# Power-law cleaning tail from distributed adhesion

Ceria particles sit on a silicon dioxide film under a steady cleaning flow. Their bonding to the oxide varies from particle to particle, so their removal rates vary too. This guide derives the fraction left after time $t$ and the rate at which the whole population appears to clean. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. Chemistry, shear and temperature are constant from $t=0$ on.
2. Each particle has its own rate $r>0$, constant in time. If it is still attached at time $t$, it leaves during the next short interval $dt$ with probability $r\,dt$.
3. Particles that have left do not return, and no new ones arrive.
4. At $t=0$ the rates follow a gamma distribution with shape $k>0$ and scale $s>0$:

$$p(r)=\frac{r^{k-1}e^{-r/s}}{\Gamma(k)\,s^k},\qquad \Gamma(k)=\int_0^\infty x^{k-1}e^{-x}\,dx .$$

The shape $k$ is a pure number, and $s$ has the unit of a rate. The mean of $r$ is $ks$ and its variance is $ks^2$. The residual fraction $f(t)$ is the expected number of attached particles divided by the initial number.

## Step 1: one particle

**Predict:** what is the probability $S(t)$ that a particle of rate $r$ is still attached at time $t$?

To be attached at $t+dt$, the particle must be attached at $t$ and must not leave during $dt$. Hence $S(t+dt)=S(t)(1-r\,dt)$, which gives

$$\frac{dS}{dt}=-rS,\qquad S(0)=1\quad\Rightarrow\quad S(t)=e^{-rt}.$$

## Step 2: the whole population

**Predict:** should you insert the mean rate into the exponential, or average the exponentials?

The expected number attached is the sum of the individual probabilities. The exponentials are therefore averaged:

$$f(t)=\int_0^\infty p(r)\,e^{-rt}\,dr=\frac{1}{\Gamma(k)s^k}\int_0^\infty r^{k-1}e^{-ar}\,dr,\qquad a=\frac1s+t=\frac{1+st}{s}.$$

Substitute $x=ar$, so that $r=x/a$ and $dr=dx/a$:

$$\int_0^\infty r^{k-1}e^{-ar}\,dr=\frac{1}{a^k}\int_0^\infty x^{k-1}e^{-x}\,dx=\frac{\Gamma(k)}{a^k}.$$

The gamma functions cancel, and $(as)^{-k}$ remains:

$$\boxed{f(t)=(1+st)^{-k}}$$

At $t=0$ this gives $f=1$, as the definition requires.

## Step 3: the apparent removal rate

An observer who counts all particles together can define an apparent first-order rate

$$\lambda(t)=-\frac1f\frac{df}{dt}=-\frac{d\ln f}{dt}.$$

**Predict:** every particle has a constant rate. Is $\lambda$ constant?

Since $\ln f=-k\ln(1+st)$, differentiation gives

$$\boxed{\lambda(t)=\frac{ks}{1+st}}$$

It starts at the mean rate $ks$ and falls with time.

## Step 4: why the rate falls

**Predict:** which particles are over-represented among those still attached?

The rate distribution of the survivors is the initial density weighted by the survival probability and normalised again:

$$p(r\,|\,t)=\frac{p(r)e^{-rt}}{f(t)}=\frac{r^{k-1}e^{-r/s_t}}{\Gamma(k)\,s_t^{\,k}},\qquad s_t=\frac{s}{1+st}.$$

This is again a gamma distribution. Its shape is still $k$, but its scale has shrunk from $s$ to $s_t$. The survivors' mean rate is $ks_t=ks/(1+st)$, which equals $\lambda(t)$.

Differentiating $\lambda$ gives

$$\frac{d\lambda}{dt}=-\frac{ks^2}{(1+st)^2}=-ks_t^2 .$$

The right-hand side is minus the variance of the survivors' rates. The apparent rate falls because fast particles leave earlier and the slow ones remain; no individual particle becomes harder to remove.

## Step 5: the power-law tail

**Predict:** what slope does a plot of $\ln f$ against $\ln t$ approach?

The slope is

$$\frac{d\ln f}{d\ln t}=-t\lambda(t)=-\frac{k\,st}{1+st}\;\longrightarrow\;-k\qquad(st\to\infty).$$

Also, $f(t)\,(st)^k=\left(\frac{st}{1+st}\right)^k\to1$. The tail is therefore

$$f(t)\sim(st)^{-k},\qquad \lambda(t)\sim\frac kt .$$

In this limit the apparent rate depends on the elapsed time and the shape $k$, while $s$ drops out.

## Step 6: from rates to bonding

Add one premise: at the fixed temperature $T$, removal is thermally activated with the same prefactor for every particle. Measure the barrier $E$ from that of a particle whose rate is $s$. Then

$$r=s\,e^{-E/k_BT},$$

and a negative $E$ denotes weaker bonding than this reference.

**Predict:** how must the number of strongly bonded particles decrease with $E$ to give the tail above?

Changing variables with $|dr/dE|=r/(k_BT)$ gives the barrier density

$$g(E)=p(r)\frac{r}{k_BT}=\frac{1}{\Gamma(k)\,k_BT}\exp\!\left(-\frac{kE}{k_BT}-e^{-E/k_BT}\right).$$

For large positive $E$ the inner exponential tends to zero, so $g(E)$ falls as $e^{-E/E_0}$ with

$$E_0=\frac{k_BT}{k}.$$

At fixed temperature, a broader tail of strong bonds means a larger $E_0$, a smaller $k$ and a slower power law.

## Step 7: time to a cleaning target

Setting $f(t_\varphi)=\varphi$, with $0<\varphi<1$, and solving for the time gives

$$t_\varphi=\frac{\varphi^{-1/k}-1}{s}.$$

For comparison, take a uniform population in which every particle has the same rate $ks$. Its residual fraction is $f_u=e^{-kst}$, and it reaches the target at $t_u=\ln(1/\varphi)/(ks)$.

**Predict:** the two populations start with the same apparent rate. Which one is cleaner later?

For $x>0$, $\ln(1+x)<x$. With $x=st$ this gives $-k\ln(1+st)>-kst$, so $f(t)>f_u(t)$ at every $t>0$. The uniform population is cleaner.

## Numerical illustration: ceria on silicon dioxide

Consider a model wafer with a silicon dioxide surface carrying 10000 ceria particles at 298 K. The varied bonding is represented by an assumed shape $k$ = 0.8 and an assumed scale $s$ = 0.25 s⁻¹. The results below belong to this model.

The initial apparent rate is $ks$ = 0.200 s⁻¹. The strong-bonding tail has a decay energy $E_0$ = 32.1 meV.

**Predict:** after 60 s, does the expected number of particles left fall below one?

At that time $1+st$ = 16. The boxed results give:

| Time (s) | Residual fraction $f$ | Expected particles left | Apparent rate $\lambda$ (s⁻¹) | Uniform-rate fraction $f_u$ |
|---:|---:|---:|---:|---:|
| 10 | 0.367 | 3670 | 0.0571 | 0.135 |
| 60 | 0.109 | 1090 | 0.0125 | 6.14 × 10⁻⁶ |
| 300 | 0.0313 | 313 | 0.00263 | 8.76 × 10⁻²⁷ |

At 60 s the uniform population would have an expected count below one. The distributed population still has 1090 particles, although both started with the same apparent rate.

The apparent rate $\lambda$ is plotted against time for $k$ = 0.8 and $s$ = 0.25 s⁻¹, together with its long-time limit $k/t$ and the constant rate $ks$ of the uniform population. The distributed population starts close to the uniform rate, bends away around $t=1/s$ = 4.0 s, where the two limiting lines cross, and then approaches $k/t$.

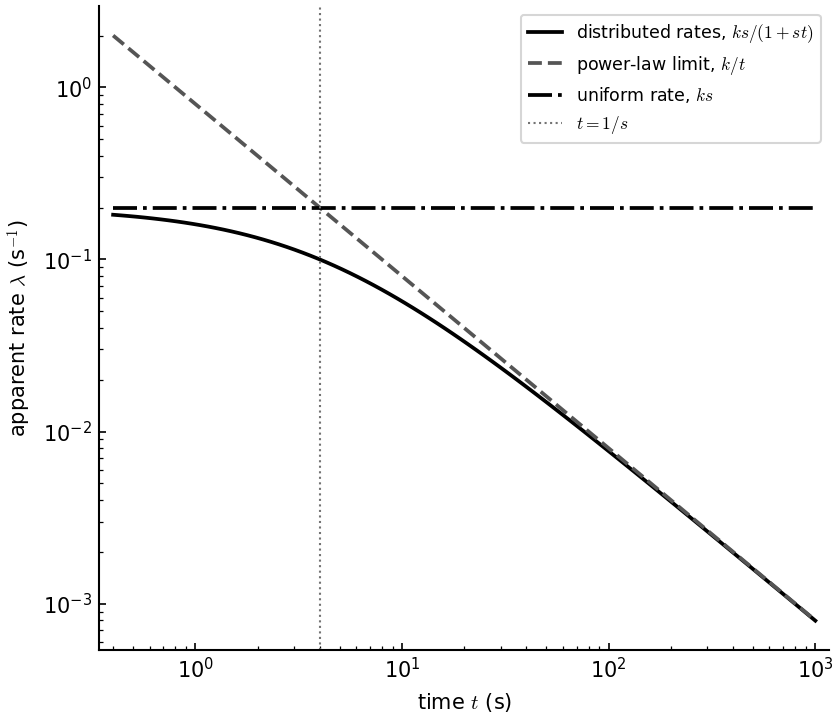

Now set the target residual fraction to $\varphi$ = 0.01. The distributed population needs $t_\varphi$ = 1260 s, while the uniform one needs $t_u$ = 23.0 s.

**Predict:** if the cleaning time is doubled from 300 s, by what factor does the residue change?

The boxed formula gives a factor of 0.577, and the limiting power law gives $2^{-k}$ = 0.574. Doubling the time thus leaves more than half of the residue in place.